Limits and scaling of the apparent hydroxide order

A poly(4-hydroxystyrene) chain in diluted TMAH is modelled as n phenolic sites in equilibrium with hydroxide at fixed concentration c = [OH⁻], taken equal to the TMAH concentration. Activities are ideal and water activity is constant. The dissolution rate is R₀P, where R₀ is independent of c and P is the probability that at least m sites are ionised (1 ≤ m ≤ n).

Scaling and identity

Let K be the ionisation constant per site, in inverse concentration, and let each pair of ionised sites cost energy ε ≥ 0. The dimensionless groups are y = Kc, w = ε/(k_BT), n and m. With k ionised sites the weight is g_k yᵏ, where

g_k = C(n,k) exp[−wk(k−1)/2].

Let Z be the sum of all weights and Z_m the sum over k ≥ m, so P = Z_m/Z. At fixed K and w, y∂/∂y multiplies each weight by k. Hence

ν ≡ d ln P/d ln c = ⟨k | k≥m⟩ − ⟨k⟩.

Concentration

For y → 0, the next term in each sum gives

ν = m − y[n − (n−m)e^(−mw)/(m+1)] + O(y²).

This line reaches zero at y_lo = m/[n − (n−m)e^(−mw)/(m+1)].

For y → ∞, put r = n−m+1 and A = g_(m−1)/g_n. Then 1−P ≃ Ay^(−r), so ν ≃ rAy^(−r). The leading form of 1−P reaches one at y_hi = A^(1/r).

Repulsion

Put q = k(k−1)/2. Differentiating the averages gives, for w → 0,

ν = ν₀ − w[Cov(k,q | k≥m) − Cov(k,q)] + O(w²),

with ν₀ and the covariances taken at w = 0.

For w → ∞ and m ≥ 2, the conditional mean is m + O(e^(−mw)), while Z = 1 + ny + By²e^(−w) + O(e^(−3w)), with B = n(n−1)/2. Thus

ν = m − ny/(1+ny) − By²(2+ny)e^(−w)/(1+ny)² + O(e^(−2w)).

The doubly ionised weight equals the sum of the lower ones at w_x = ln[By²/(1+ny)], a crossover if w_x > 0.

Threshold and chain length

At m = 1, P = 1 − 1/Z and ν = ⟨k⟩/(Z−1). At m = n, the smallest n for given m, ν = n − ⟨k⟩. Both are identities.

For large n, take w = 0, α = y/(1+y) and fixed θ = m/n, 0 < θ < 1.

• α < θ: beyond m, successive weights have ratios tending to ρ = y(1−θ)/θ < 1 and bounded by ρ. The excess k−m becomes geometric with mean ρ/(1−ρ), so ν = n(θ−α) + α(1−θ)/(θ−α) + o(1).
• α = θ: the central limit theorem gives ν ≃ √[2nθ(1−θ)/π].
• α > θ: P → 1. Since dP/dα = mC(n,m)α^(m−1)(1−α)^(n−m), ν ≃ mC(n,m)α^m(1−α)^r.

The crossover is at y = θ/(1−θ), with width 1/√[nθ(1−θ)] in ln y, from the standard deviation of k/n.

Numbers for the model

Assume n = 20, m = 10, K = 0.005 m³ mol⁻¹ and w = 0.1.

c (mol m⁻³) | ν at w = 0 | ν at assumed w
20 | 8.28 | 8.44
100 | 3.94 | 5.35
200 | 1.50 | 3.52

Repulsion raises ν in all three rows. At the assumed w, the concentration crossovers are c_lo = 102 and c_hi = 2420 mol m⁻³. At c = 100 mol m⁻³, the repulsion crossover is w_x = 1.46.

The identity ν = ⟨k | k≥m⟩ − ⟨k⟩ is plotted against c for w = 0 and w = 0.1, with n = 20, m = 10 and K = 0.005 m³ mol⁻¹ held fixed. The order falls from m towards zero, and repulsion moves this fall to higher concentration. At the assumed w, ν is still 5.3 at c_lo, where the low-concentration line has reached zero, and it is close to zero by c_hi.

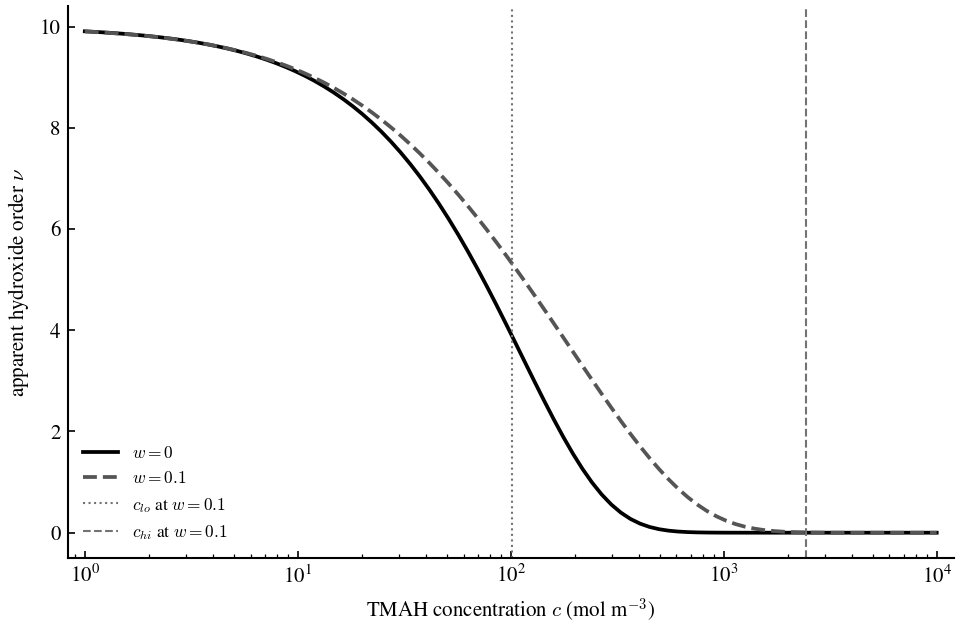

